# Thermal saw warp of a 200 mm silicon ingot on low-expansion rollers

The multi-wire saw considered here slices the whole ingot in one pass. If the ingot and the grooved rollers that guide the wires change temperature during the pass, the cuts can wander along the ingot axis. The part of this wandering that is curved in the feed direction is the thermal warp of the wafer.

## Problem

A silicon ingot of diameter $D$ = 200 mm is sliced perpendicular to its axis. The axial coordinate $x$ starts at a point where both the ingot and the rollers are held axially. The wafer considered has its midplane at $x$ = 300 mm. The depth $z$ runs from 0 at the first contact of the wire to $D$ at the exit.

Cutting starts with everything at 293 K. The temperature rises since the start are:

| Part | $z=0$ | $z=D/2$ | $z=D$ |
|---|---|---|---|
| Ingot, $\Delta T_i$ | 0 K | 9 K | 6 K |
| Rollers, $\Delta T_r$ | 0 K | 5 K | 6 K |

The linear expansion coefficients are:

- silicon: $\alpha_i$ = 2.6 ppm/K (compiled value at 293 K, Kaye and Laby Online)
- rollers: $\alpha_r$ = 1 ppm/K (assumed for the model)

Find:

1. the thermal warp $W$ along the feed direction;
2. the full range of the cut's shift, before the best straight line is removed, and the depth of the largest shift;
3. the roller expansion coefficient that would cancel the warp, and the warp with rollers of zero expansion;
4. the highest ingot temperature rise at mid-cut that keeps $W$ within 2 µm, with all other data unchanged.

## Premises and conventions

- The ingot and the rollers each have a uniform temperature at any moment, expand freely from $x=0$, and have constant expansion coefficients.
- The wires stay straight, parallel and in their grooves, and the kerf has constant width.
- Each temperature rise is a quadratic function of $z$ through its three readings.
- The shift is positive away from the fixed point. It is measured in the crystal's own coordinates, that is, on the crystal brought back to its starting temperature.
- Warp is the maximum minus the minimum of the shift along the central diameter parallel to the feed, after subtraction of the least-squares straight line in $z$.

## Solution

### Shift of the cut

A groove that starts at $x$ moves to $x(1+\alpha_r\Delta T_r)$. A crystal point that starts at $X$ moves to $X(1+\alpha_i\Delta T_i)$. The wire cuts the crystal point that has the same position as the groove:

$$X(1+\alpha_i\Delta T_i)=x(1+\alpha_r\Delta T_r).$$

To first order in the thermal strains, the shift $u=X-x$ is

$$u(z)=x\left[\alpha_r\Delta T_r(z)-\alpha_i\Delta T_i(z)\right].$$

The ingot term is negative because warm crystal moves outward past the wire, so the wire meets material that lies closer to the fixed point.

A wafer is bounded by two cuts. Since $u$ is proportional to $x$, the mean of their shifts equals the shift at the midplane. The formula therefore describes the wafer's median surface when $x$ is its midplane coordinate.

### Temperature curves

Let $s=z/D$. For each part, let $M$ be the rise at mid-cut and $E$ the rise at the end. The quadratic through the three readings is

$$\Delta T(s)=E\,s+4H\,s(1-s),\qquad H=M-\frac{E}{2}.$$

The quantity $H$ is the **mid-cut excess**: the amount by which the mid-cut reading exceeds the average of the start and end readings. Here

- ingot: $H_i$ = 9 K − (6 K)/2 = 6 K
- rollers: $H_r$ = 5 K − (6 K)/2 = 2 K

Inserting both curves into the shift gives

$$u(s)=x\left[\varepsilon_E\,s+4\varepsilon_H\,s(1-s)\right],$$

$$\varepsilon_E=\alpha_rE_r-\alpha_iE_i,\qquad \varepsilon_H=\alpha_rH_r-\alpha_iH_i.$$

### Removing the best straight line

The term $x\varepsilon_E s$ is itself a straight line, so the fit removes it completely. The other term is symmetric about $s=1/2$, so its best line has zero slope and equals its mean. Because

$$\int_0^1 s(1-s)\,ds=\frac16,$$

the residual is

$$r(s)=4x\varepsilon_H\left[s(1-s)-\frac16\right].$$

It equals $x\varepsilon_H/3$ at mid-cut and $-2x\varepsilon_H/3$ at both ends. On this interval $s(1-s)$ runs between 0 and $1/4$, so these are the extreme values. Their difference gives

$$\boxed{W=|x|\,\left|\alpha_rH_r-\alpha_iH_i\right|}$$

The same value holds for a best-fit plane over the whole circular wafer. The shift depends on $z$ alone, and the disc is symmetric about mid-depth and about the central diameter. The fitted plane therefore has the same slope along $z$ and none across it. A different constant offset leaves the range unchanged.

### 1. Warp

The curved part of the differential strain is

$\varepsilon_H$ = (1 ppm/K)(2 K) − (2.6 ppm/K)(6 K) = −13.6 ppm.

The warp is

$W$ = (300 mm)(13.6 ppm) = **4.08 µm**.

Since $\varepsilon_H$ is negative, the middle of the wafer is displaced towards the fixed point relative to the best line, and the two ends of the scan are displaced away from it.

### 2. Full range of the shift

The straight part has

$\varepsilon_E$ = (1 ppm/K)(6 K) − (2.6 ppm/K)(6 K) = −9.60 ppm.

Setting $du/ds=0$ gives

$$s_0=\frac12+\frac{\varepsilon_E}{8\varepsilon_H},\qquad u(s_0)=x\,\frac{(\varepsilon_E+4\varepsilon_H)^2}{16\,\varepsilon_H}.$$

Numerically, $s_0$ = 0.588, which is a depth of $z_0=s_0D$ = **118 mm**. The shift there is −5.65 µm.

The zeros of $u$ lie at $s=0$ and $s=2s_0$. The second is beyond the end of the cut, so $u$ keeps one sign during the pass. Its full range is therefore $|u(s_0)|$ = **5.65 µm**. This exceeds $W$ because it includes the tilt of the cut, which the straight line removes.

How much of the cut's shift remains as warp once the best straight line is removed? The plot shows the shift $u$, its best line and the residual $r$ against depth for the wafer at $x$ = 300 mm, with the tabulated temperature rises and expansion coefficients of 2.6 ppm/K for the ingot and 1 ppm/K for the rollers. The shift spans 5.65 µm and is largest beyond mid-cut, whereas the residual spans 4.08 µm and is symmetric, with its lowest value at mid-cut and its highest at both ends.

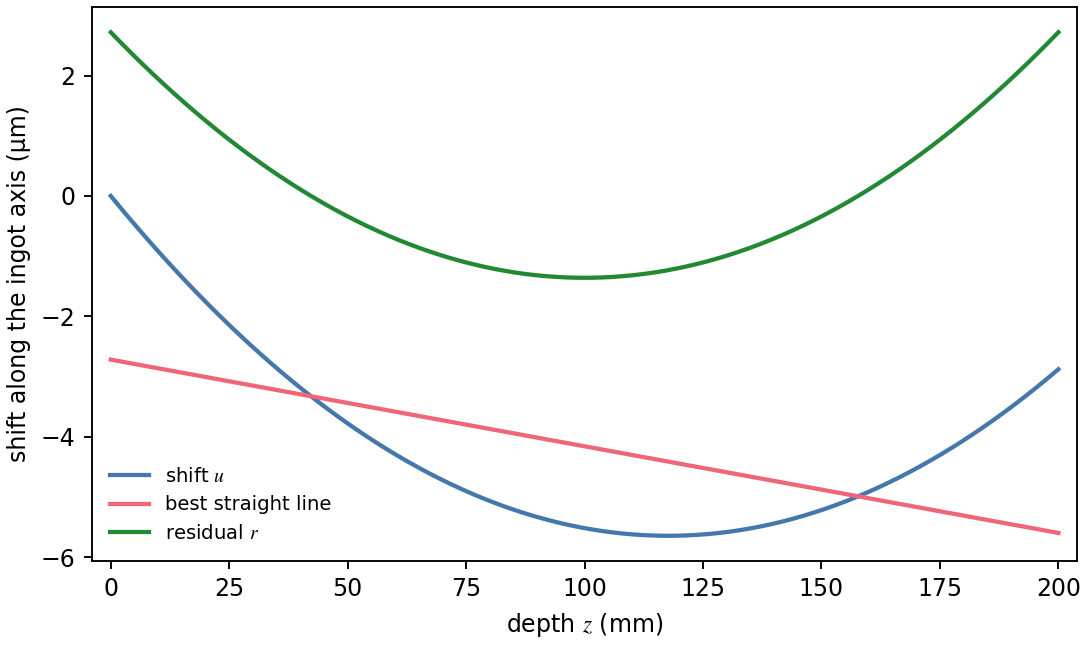

### 3. Choice of roller expansion

The warp vanishes when $\alpha_rH_r=\alpha_iH_i$, so

$$\alpha_r^*=\alpha_i\frac{H_i}{H_r}.$$

This gives $\alpha_r^*$ = (2.6 ppm/K)(6 K)/(2 K) = **7.80 ppm/K**.

For rollers of zero expansion,

$W_0=|x|\,\alpha_i|H_i|$ = (300 mm)(2.6 ppm/K)(6 K) = **4.68 µm**.

With these readings both excesses are positive, so the roller term offsets part of the ingot term. Lowering the roller expansion from the assumed value to zero therefore increases the warp. What cancels the warp is a match between the two products $\alpha H$.

### 4. Limit on the ingot temperature

The condition $W\le W_{\max}$, with $W_{\max}$ = 2 µm, sets an upper bound on the ingot's mid-cut excess:

$$H_i\le\frac{W_{\max}/x+\alpha_rH_r}{\alpha_i}.$$

The permitted strain is $W_{\max}/x$ = (2 µm)/(300 mm) = 6.67 ppm. Hence

$H_i$ ≤ [6.67 ppm + (1 ppm/K)(2 K)]/(2.6 ppm/K) = 3.33 K.

With the end reading unchanged, the mid-cut rise may be at most

$M_i=H_i+E_i/2$ = 3.33 K + (6 K)/2 = **6.33 K**,

compared with the recorded 9 K.

## Results for the model

| Quantity | Value |
|---|---|
| Thermal warp | 4.08 µm |
| Full range of the shift | 5.65 µm |
| Roller expansion for zero warp | 7.80 ppm/K |
| Warp with zero-expansion rollers | 4.68 µm |
| Highest ingot rise at mid-cut for the 2 µm limit | 6.33 K |